## Large Fermi energy in the modified Fowler yield

The modified Fowler law for internal photoemission from a silicide into silicon is

$$Y_0=\frac{(h\nu-\phi)^2}{8E_F\,h\nu},\qquad h\nu\ge\phi .$$

Here $Y_0$ is the number of emitted carriers per absorbed photon, $\phi$ the barrier and $E_F$ the Fermi energy of the emitter. The law rests on the assumption that $\phi$ and $h\nu$ are both small compared with $E_F$. A photon energy close to the barrier does not secure this: it makes $h\nu-\phi$ small, but leaves $\phi/E_F$ unchanged.

### Model and conventions

The example is NiSi on p-type silicon, with a barrier of 0.45 eV for holes and light of vacuum wavelength 1900 nm. The silicide is modelled as a free-carrier-like emitter with one parabolic hole band. Its Fermi energy, measured from the band edge as a positive hole kinetic energy, is assumed to be 5 eV.

Hole energy $E$ is counted from the Fermi level and increases downward on an electron energy diagram. A hot hole then has kinetic energy $E_F+E$ in the silicide and $E-\phi$ in the silicon. The remaining premises are these:

- Each absorbed photon makes one hot hole, with $E$ uniformly distributed between 0 and $h\nu$; thermal smearing is left out.
- Directions are isotropic over the full sphere.
- The interface is flat, transverse momentum is conserved, and the effective mass is the same on both sides.
- A hole that can enter the silicon does so, without earlier energy loss. The emitter is thick in the sense that a hole starting outside the escape cone gets no second attempt.

### Where the assumption enters

With equal masses, the transverse kinetic energy is unchanged at the interface. The normal part must therefore supply the whole potential step $E_F+\phi$. For a hole at angle $\theta$ to the interface normal,

$$(E_F+E)\cos^2\theta\ge E_F+\phi .$$

The escape cone occupies a fraction $(1-\cos\theta_c)/2$ of the sphere, where $\theta_c$ is the limiting angle. Hence

$$P(E)=\frac12\left[1-\sqrt{\frac{E_F+\phi}{E_F+E}}\right],\qquad E\ge\phi .$$

Nothing has yet been assumed about the size of $E_F$. That happens when the square root is expanded in powers of $1/E_F$:

$$P(E)=\frac{E-\phi}{4E_F}-\frac{(E-\phi)(3E+\phi)}{16E_F^2}+\dots$$

The first term, averaged over the uniform energy distribution, gives

$$\frac1{h\nu}\int_\phi^{h\nu}\frac{E-\phi}{4E_F}\,dE=\frac{(h\nu-\phi)^2}{8E_F\,h\nu}=Y_0 .$$

The modified Fowler law is thus the leading term for large $E_F$.

### The first correction

The second term of $P$ contributes

$$-\frac1{16E_F^2h\nu}\int_\phi^{h\nu}(E-\phi)(3E+\phi)\,dE
=-\frac{(h\nu-\phi)^2(h\nu+\phi)}{16E_F^2h\nu}.$$

Division by $Y_0$ gives the relative correction:

$$\boxed{\frac{Y}{Y_0}=1-\frac{h\nu+\phi}{2E_F}+\dots}$$

Its two parts become visible on writing

$$\frac{h\nu+\phi}{2E_F}=\frac{\phi}{E_F}+\frac{h\nu-\phi}{2E_F}.$$

The second part vanishes at threshold; the first does not. It arises because the potential step is $E_F+\phi$, which the leading term replaces by $E_F$.

### Check against the full integral

The integral of the unexpanded $P$ has a closed form. Put $a=E_F+\phi$ and $b=E_F+h\nu$. Then

$$Y=\frac1{2h\nu}\left[b-a-2\sqrt a\,(\sqrt b-\sqrt a)\right]
=\frac{(\sqrt b-\sqrt a)^2}{2h\nu}.$$

Since $b-a=h\nu-\phi$, this is equivalent to

$$\frac{Y}{Y_0}=\frac{4E_F}{(\sqrt a+\sqrt b)^2}.$$

At threshold the ratio tends to $E_F/(E_F+\phi)$, which confirms that the correction survives there.

The closed form also suggests a better simple law. With the mean kinetic energy $M=(a+b)/2=E_F+(h\nu+\phi)/2$,

$$(\sqrt a+\sqrt b)^2=2M+2\sqrt{M^2-\frac{(h\nu-\phi)^2}{4}} .$$

Expansion of the inner root gives

$$Y=\frac{(h\nu-\phi)^2}{8M\,h\nu}\left[1+\frac{(h\nu-\phi)^2}{16M^2}+\dots\right].$$

Replacing $E_F$ by $M$ therefore absorbs the first correction, and the next one is quadratic in the small excess energy $h\nu-\phi$.

### Size in the example

The photon energy is $h\nu=hc/\lambda=$ 0.6525 eV, which exceeds the barrier by 0.203 eV. The leading law gives $Y_0=$ 0.157 %. The first correction lowers this by 11.0 % of its value. Of that reduction, 9 percentage points come from $\phi/E_F$ and 2.03 from the excess energy. The larger part is thus the one that remains at threshold.

The closed form gives $Y=$ 0.142 %, a total reduction of 9.92 %. With $M$ in place of $E_F$, the leading remaining relative correction is 0.0083 %.

The plot below shows the reduction $1-Y/Y_0$ against the Fermi energy for a barrier of 0.45 eV, both at 1900 nm and in the threshold limit $h\nu\to\phi$. Moving the photon energy down to the barrier removes only a small part of the reduction, whereas a larger $E_F$ lowers all three curves. The first-order result overestimates the reduction at small $E_F$ and approaches the closed form as $E_F$ grows.

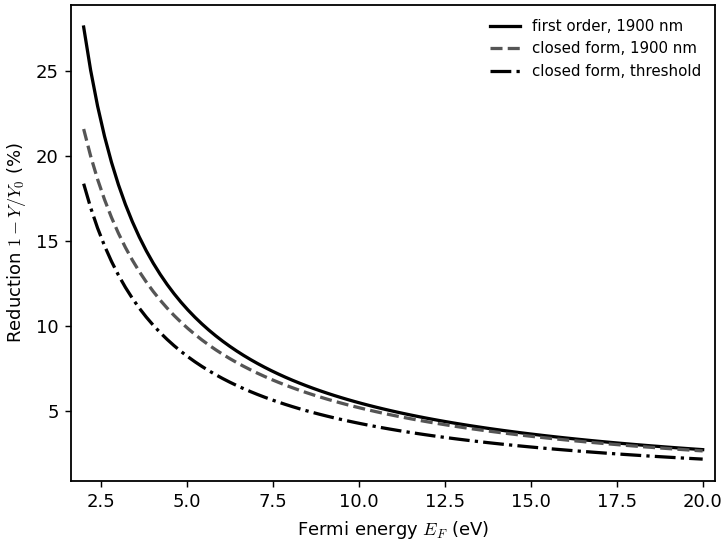

These values belong to the model, because $E_F$ is assumed. The table repeats the calculation for two further assumed Fermi energies, with the barrier and wavelength unchanged.

| $E_F$ (eV) | $Y_0$ (%) | First-order reduction (%) | Full reduction (%) |
|---:|---:|---:|---:|
| 3 | 0.262 | 18.4 | 15.5 |
| 5 | 0.157 | 11.0 | 9.92 |
| 10 | 0.0786 | 5.51 | 5.22 |

### Consequence for a Fowler plot

The leading law makes $\sqrt{Y h\nu}$ a straight line in $h\nu$, with slope $1/\sqrt{8E_F}$ and zero at $\phi$. The closed form gives instead

$$\sqrt{Yh\nu}=\frac{\sqrt{E_F+h\nu}-\sqrt{E_F+\phi}}{\sqrt2},$$

which has the same zero but is concave. Let a straight line pass through two points of this curve at photon energies $h\nu_1$ and $h\nu_2$. Write $R_0=\sqrt{E_F+\phi}$ and $R_i=\sqrt{E_F+h\nu_i}$. Because $h\nu_2-h\nu_1=(R_2-R_1)(R_2+R_1)$, the slope is $1/[\sqrt2(R_1+R_2)]$. The line reaches zero at the apparent barrier

$$\phi_{\rm app}=h\nu_1-(R_1-R_0)(R_1+R_2)=\phi-(R_1-R_0)(R_2-R_0).$$

Equating its slope to $1/\sqrt{8E_{F,\rm app}}$ gives the apparent Fermi energy

$$E_{F,\rm app}=\frac{(R_1+R_2)^2}{4}=E_F+\frac{h\nu_1+h\nu_2}{2}+\dots$$

Take the points at 1900 nm and 1700 nm. The barrier is then read too low by 2.54 meV, or 0.56 % of its value. The Fermi energy is read as 5.69 eV instead of 5 eV, an error of 13.8 %. In this example the assumption of a large Fermi energy mainly affects the slope, and hence the emission coefficient inferred from it; the inferred barrier changes by a much smaller fraction.